# Spinodal limit of a crystal under hydrostatic tension

## 1. Conventions and premises

A homogeneous crystal of volume $V$ is held at fixed temperature under a hydrostatic pressure $P$. Pressure is positive in compression, so tension means $P<0$. The isotherm $P(V)=-\partial F/\partial V$ follows from the Helmholtz energy $F$, and the isothermal bulk modulus and its pressure derivative are

$$K=-V\frac{dP}{dV},\qquad K'=\frac{dK}{dP}.$$

The index 0 marks the state $P=0$, with $K_0>0$. The scaled length is $x=(V/V_0)^{1/3}$. All statements concern the expanded crystal, $x\ge 1$, and stability against uniform changes of volume. Stability against shear is not examined.

The **spinodal point** is the first volume $V_{\rm sp}>V_0$ at which $K=0$. Its pressure is $P_{\rm sp}$. The minimum of $P(V)$ there is called smooth if $P$ is three times continuously differentiable near $V_{\rm sp}$ and $P''_{\rm sp}=d^2P/dV^2>0$ at $V_{\rm sp}$.

## 2. Statements

**A. Square-root law.** At a smooth minimum of $P(V)$, as $P\to P_{\rm sp}$ from above on the branch $V<V_{\rm sp}$,

$$K\simeq V_{\rm sp}\sqrt{2P''_{\rm sp}\,(P-P_{\rm sp})}=\sqrt{\Lambda\,(P-P_{\rm sp})},\qquad \Lambda=2V_{\rm sp}^2P''_{\rm sp},$$

$$K'\simeq\frac12\sqrt{\frac{\Lambda}{P-P_{\rm sp}}}\to\infty .$$

The sign $\simeq$ means that the ratio of the two sides tends to 1. This branch is stable against uniform volume changes, and it ends at $P_{\rm sp}$.

**B. Vinet isotherm.** Let

$$P=3K_0\frac{1-x}{x^2}e^{\eta(1-x)},\qquad \eta=\tfrac32(K_0'-1)>0 .$$

Then

$$x_{\rm sp}=\frac{\eta-1+\sqrt{(\eta-1)^2+8\eta}}{2\eta},\qquad P_{\rm sp}=-3K_0\frac{x_{\rm sp}-1}{x_{\rm sp}^2}\,e^{1-2/x_{\rm sp}},$$

$$\Lambda=\frac{2K_0}{3x_{\rm sp}}\sqrt{(\eta-1)^2+8\eta}\;e^{1-2/x_{\rm sp}} .$$

**C. Second-order Birch isotherm.** Let $P=\tfrac32K_0(x^{-7}-x^{-5})$. Then

$$\frac{V_{\rm sp}}{V_0}=\left(\frac75\right)^{3/2},\qquad P_{\rm sp}=-\frac37\left(\frac57\right)^{5/2}K_0,\qquad \Lambda=\frac{10}{3}\left(\frac57\right)^{5/2}K_0 .$$

**D. Murnaghan isotherm.** Let $K=K_0+K_0'P$ with constant $K_0'>0$. Then $K>0$ at every finite volume. As $V\to\infty$, $K\to0$ and $P\to-K_0/K_0'$. There is no smooth minimum, and $K'$ stays equal to $K_0'$.

**E. Born–Mayer rock-salt crystal.** Let $r$ be the distance between nearest neighbours, $r_0$ its value at $P=0$, $\rho$ the range of the repulsion and $s=r_0/\rho>2$. Then $x_{\rm sp}$ is the one root above 1 of

$$x^2(sx+2)e^{s(1-x)}=4 .$$

With $q=sx_{\rm sp}$,

$$P_{\rm sp}=-\frac{3K_0}{(s-2)x_{\rm sp}^4}\,\frac{q-2}{q+2},\qquad \Lambda=\frac{8K_0}{3(s-2)x_{\rm sp}^4}\,\frac{q^2-q-4}{q+2}.$$

## 3. Proof of the square-root law

**Stability.** At fixed temperature and applied pressure $P$, equilibrium volumes are stationary points of $\Phi(V)=F(V)+PV$. Here $P$ is a constant, so

$$\frac{d^2\Phi}{dV^2}=\frac{d^2F}{dV^2}=-\frac{dP(V)}{dV}=\frac{K}{V}.$$

A stationary point with $K>0$ is therefore a local minimum of $\Phi$, and one with $K<0$ is a local maximum.

**Expansion of the pressure.** Put $v=V_{\rm sp}-V>0$ and $p=P-P_{\rm sp}$. Since $dP/dV=0$ at $V_{\rm sp}$, Taylor's theorem gives

$$p=\tfrac12P''_{\rm sp}v^2+O(v^3).$$

Because $P''_{\rm sp}>0$, this can be inverted for small positive $v$:

$$v=\sqrt{\frac{2p}{P''_{\rm sp}}}\,\bigl[1+O(\sqrt p)\bigr].$$

**Expansion of the modulus.** The derivative of the pressure is $dP/dV=-P''_{\rm sp}v+O(v^2)$. Hence

$$K=(V_{\rm sp}-v)\bigl[P''_{\rm sp}v+O(v^2)\bigr]=V_{\rm sp}P''_{\rm sp}v\,[1+O(v)].$$

Inserting $v$ gives

$$K=V_{\rm sp}\sqrt{2P''_{\rm sp}p}\,\bigl[1+O(\sqrt p)\bigr],$$

which is the first law in A. The exponent is 1/2 because the pressure is quadratic in $v$ while the modulus is linear in $v$.

**Pressure derivative.** Differentiating $K=-V\,dP/dV$ with respect to $V$ and dividing by $dP/dV=-K/V$ gives

$$K'=\frac{-dP/dV-V\,d^2P/dV^2}{dP/dV}=-1+\frac{V^2}{K}\frac{d^2P}{dV^2}.$$

At the spinodal point $V^2\,d^2P/dV^2$ tends to $\Lambda/2>0$, while $K$ tends to zero through positive values. Thus $KK'\to\Lambda/2$, and the law for $K$ turns this into the law for $K'$.

**End of the branch.** For small $p>0$ the quadratic expansion gives one equilibrium volume on each side of $V_{\rm sp}$. The smaller has $K>0$ and is a minimum of $\Phi$; the larger has $K<0$ and is a maximum. They merge at $p=0$. For $p<0$ there is no equilibrium volume near $V_{\rm sp}$. This completes the proof of A.

**Form in the scaled length.** Since $V=V_0x^3$, one has $V\,d/dV=(x/3)\,d/dx$, so

$$K=-\frac x3\frac{dP}{dx}.$$

At the spinodal point $dP/dV=0$, and therefore $V\,dK/dV=-V^2\,d^2P/dV^2=-\Lambda/2$. In terms of $x$ this reads

$$\Lambda=-\frac{2x_{\rm sp}}{3}\left.\frac{dK}{dx}\right|_{x_{\rm sp}}. \tag{1}$$

A negative slope $dK/dx$ at the zero of $K$ thus establishes $P''_{\rm sp}>0$.

## 4. Proofs for the three isotherms

**Vinet.** The product rule gives

$$\frac{dP}{dx}=\frac{3K_0}{x^3}e^{\eta(1-x)}\,g(x),\qquad g(x)=\eta x^2-(\eta-1)x-2,$$

and hence

$$K=-\frac{K_0}{x^2}e^{\eta(1-x)}g(x).$$

At $x=1$, $g=-1$, so $K=K_0$. The logarithmic derivative of $K$ at $x=1$ is $-2-\eta-(\eta+1)=-3-2\eta$. Dividing $dK/dx=-(3+2\eta)K_0$ by $dP/dx=-3K_0$ gives $K_0'=1+2\eta/3$, which confirms the stated meaning of $\eta$.

The prefactor of $g$ has no zero, so $K=0$ requires $g=0$. The product of the two roots of $g$ is $-2/\eta<0$, so there is one positive root, and it is the root stated in B. Since $g(1)=-1<0$ and $g(2)=2\eta>0$, it satisfies $1<x_{\rm sp}<2$. Below it $K>0$; above it $K<0$. The pressure therefore falls up to $x_{\rm sp}$ and rises beyond, which makes $P_{\rm sp}$ the lowest pressure of the isotherm.

The condition $g=0$ can be written $\eta x_{\rm sp}(x_{\rm sp}-1)=2-x_{\rm sp}$. The exponent at the spinodal point is then

$$\eta(1-x_{\rm sp})=-\frac{2-x_{\rm sp}}{x_{\rm sp}}=1-\frac{2}{x_{\rm sp}},$$

which gives the stated $P_{\rm sp}$. At the root, the derivative of $g$ is

$$2\eta x_{\rm sp}-(\eta-1)=\sqrt{(\eta-1)^2+8\eta}>0 .$$

Since $g=0$ there, $dK/dx=-K_0x_{\rm sp}^{-2}e^{1-2/x_{\rm sp}}\sqrt{(\eta-1)^2+8\eta}$. Equation (1) yields the stated $\Lambda$, and the minimum is smooth.

**Second-order Birch.** Differentiation gives

$$K=\frac{K_0}{2}x^{-7}(7-5x^2).$$

This equals $K_0$ at $x=1$. There $dK/dx=-12K_0$ and $dP/dx=-3K_0$, so this isotherm has $K_0'=4$. The modulus changes sign from positive to negative at $x_{\rm sp}^2=7/5$, and cubing $x_{\rm sp}$ gives the volume ratio in C. The pressure there is

$$P_{\rm sp}=\tfrac32K_0x_{\rm sp}^{-5}(x_{\rm sp}^{-2}-1)=\tfrac32K_0\left(\frac57\right)^{5/2}\left(-\frac27\right),$$

which is the stated value. Since the bracket in $K$ vanishes at $x_{\rm sp}$, the slope is $dK/dx=-5K_0x_{\rm sp}^{-6}<0$, and (1) gives $\Lambda=\tfrac{10}{3}K_0x_{\rm sp}^{-5}$.

**Murnaghan.** The premise is the differential equation $-V\,dP/dV=K_0+K_0'P$. Separation of variables with $P(V_0)=0$ gives

$$P=\frac{K_0}{K_0'}\left[\left(\frac{V_0}{V}\right)^{K_0'}-1\right],\qquad K=K_0\left(\frac{V_0}{V}\right)^{K_0'} .$$

For $K_0'>0$ the modulus is positive at each finite $V$ and tends to zero as $V\to\infty$, while $P$ falls towards $-K_0/K_0'$. In terms of pressure, $K=K_0'(P+K_0/K_0')$ vanishes with exponent 1. This proves D.

## 5. Proof for the Born–Mayer crystal

**Energy.** The model is a static rock-salt lattice of charges $\pm e$. Nearest neighbours repel each other with energy $b\,e^{-r/\rho}$, where $b>0$. Each ion pair accounts for six nearest-neighbour contacts, so the energy per ion pair is

$$u(r)=-\frac{A}{r}+6b\,e^{-r/\rho},\qquad A=\frac{Me^2}{4\pi\varepsilon_0},$$

where $M$ is the Madelung constant referred to $r$. Uniform expansion changes no ratio of distances, so $M$ is constant. The cubic cell of edge $a=2r$ contains four ion pairs, and the volume per pair is $2r^3$. In the static lattice $u$ takes the place of the Helmholtz energy per pair.

**Pressure.** From $P=-du/d(2r^3)$,

$$P=-\frac{1}{6r^2}\frac{du}{dr}=\frac{1}{6r^2}\left(\frac{6b}{\rho}e^{-r/\rho}-\frac{A}{r^2}\right).$$

The condition $P=0$ at $r_0$ fixes $(6b/\rho)e^{-r_0/\rho}=A/r_0^2$. With $r=r_0x$ this becomes

$$P=\frac{A}{6r_0^4}\left[\frac{e^{s(1-x)}}{x^2}-\frac1{x^4}\right].$$

**Modulus.** Applying $K=-(x/3)\,dP/dx$ gives

$$K=\frac{A}{18r_0^4}\,\frac{h(x)-4}{x^4},\qquad h(x)=x^2(sx+2)e^{s(1-x)} .$$

At $x=1$, $h=s+2$, and so

$$K_0=\frac{A(s-2)}{18r_0^4},\qquad s=2+\frac{18K_0r_0^4}{A}. \tag{2}$$

The premise $s>2$ is therefore the condition $K_0>0$. Eliminating $A$,

$$P=\frac{3K_0}{s-2}\left[\frac{e^{s(1-x)}}{x^2}-\frac1{x^4}\right],\qquad K=\frac{K_0}{s-2}\,\frac{h(x)-4}{x^4}.$$

At $x=1$ the slope of $h$ is $s+4-s^2$. Hence $dK/dx=K_0(12-3s-s^2)/(s-2)$, and division by $dP/dx=-3K_0$ gives

$$K_0'=\frac{s^2+3s-12}{3(s-2)}. \tag{3}$$

**One spinodal point.** The function $\ln h=2\ln x+\ln(sx+2)+s(1-x)$ is strictly concave. At $x=1$ it exceeds $\ln4$ because $s>2$, and it tends to $-\infty$ as $x\to\infty$. It therefore crosses $\ln4$ once above $x=1$. By concavity its slope at the crossing lies below that of the chord from $x=1$, which is negative. So $K>0$ for $1\le x<x_{\rm sp}$, $K<0$ beyond, and the minimum of $P$ is smooth.

**Pressure and amplitude.** At the root, $e^{s(1-x_{\rm sp})}=4/[x_{\rm sp}^2(q+2)]$. The bracket in $P$ becomes

$$\frac{1}{x_{\rm sp}^4}\left(\frac{4}{q+2}-1\right)=-\frac{1}{x_{\rm sp}^4}\,\frac{q-2}{q+2},$$

which gives $P_{\rm sp}$. For the amplitude, $h=4$ at the root, so

$$\frac{dh}{dx}=4\left(\frac{2}{x_{\rm sp}}+\frac{s}{q+2}-s\right)=-\frac{4}{x_{\rm sp}}\,\frac{q^2-q-4}{q+2}.$$

Then $dK/dx=K_0x_{\rm sp}^{-4}(dh/dx)/(s-2)$, and (1) gives the stated $\Lambda$. This proves E.

## 6. Numerical illustration: NaCl in the Born–Mayer model

**Input.** The compiled values at 300 K are $a=$ 5.64 Å (Wikipedia), $C_{11}=$ 49.5 GPa and $C_{12}=$ 13.11 GPa (X. Wang et al. 2016). They are taken as zero-pressure values, and the static model is fitted to them. A uniform linear strain $\epsilon$ of a cubic crystal produces the normal stress $(C_{11}+2C_{12})\epsilon$ and the relative volume change $3\epsilon$. Hence

$$K_0=\frac{C_{11}+2C_{12}}{3},$$

which is 25.2 GPa. The neighbour distance is $r_0=a/2=$ 2.82 Å.

Benson's formula for the Madelung constant is

$$M=12\pi\sum_{m,n=1,3,5,\ldots}\operatorname{sech}^2\!\left(\frac{\pi}{2}\sqrt{m^2+n^2}\right).$$

The terms up to $m,n=11$ give $M=$ 1.74756. Equation (2) then gives $s=$ 9.13, equivalent to $\rho=$ 0.309 Å, and (3) gives $K_0'=$ 4.62.

**Spinodal point.** The root of $h(x)=4$ is $x_{\rm sp}=$ 1.157. The model crystal reaches its limit at $V_{\rm sp}/V_0=$ 1.55, where $P_{\rm sp}=$ −4.04 GPa.

The other isotherms are given the same $K_0$. The Vinet and Murnaghan forms also receive the model's $K_0'$, whereas the second-order Birch form has $K_0'=4$.

| Isotherm | $V_{\rm sp}/V_0$ | $P_{\rm sp}$ or limiting pressure (GPa) | $\Lambda$ (GPa) |
|---|---:|---:|---:|
| Born–Mayer | 1.55 | −4.04 | 40.6 |
| Vinet | 1.48 | −3.82 | 55.0 |
| Second-order Birch | 1.66 | −4.66 | 36.3 |
| Murnaghan | infinite | −5.47 | none |

With these inputs the limiting tension increases in the order Vinet, Born–Mayer, second-order Birch, Murnaghan.

**Approach to the limit.** Consider the stable Born–Mayer branch at $P=(1-f)P_{\rm sp}$ with $f=$ 0.01. Solving the isotherm for $x$ and inserting the result in $K$ gives $K=$ 1.41 GPa. The leading square-root law, $K\simeq\sqrt{\Lambda f|P_{\rm sp}|}$, gives 1.28 GPa. At the same point $K'=$ 19.0, which is larger than the zero-pressure value 4.62. The model thus shows the softening of $K$ together with the rise of $K'$ on approach to the spinodal point.

The modulus from the full isotherm lies above the square-root law and merges with it as $f\to0$, where both follow a line of slope 1/2 on the logarithmic axes. The curves show $K$ on the stable Born–Mayer branch and its leading form $\sqrt{\Lambda f|P_{\rm sp}|}$ against $f=1-P/P_{\rm sp}$, with $K_0=$ 25.2 GPa and $s=$ 9.13 held fixed.

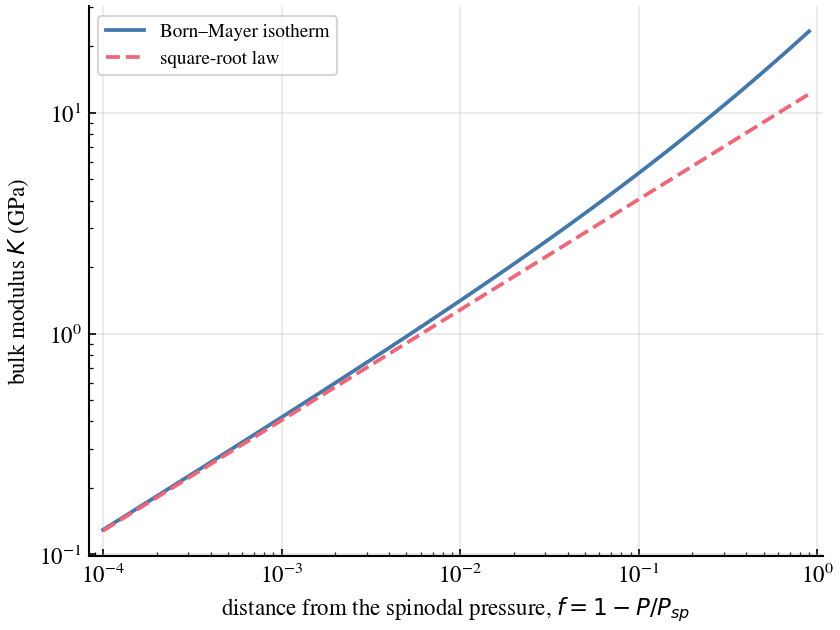

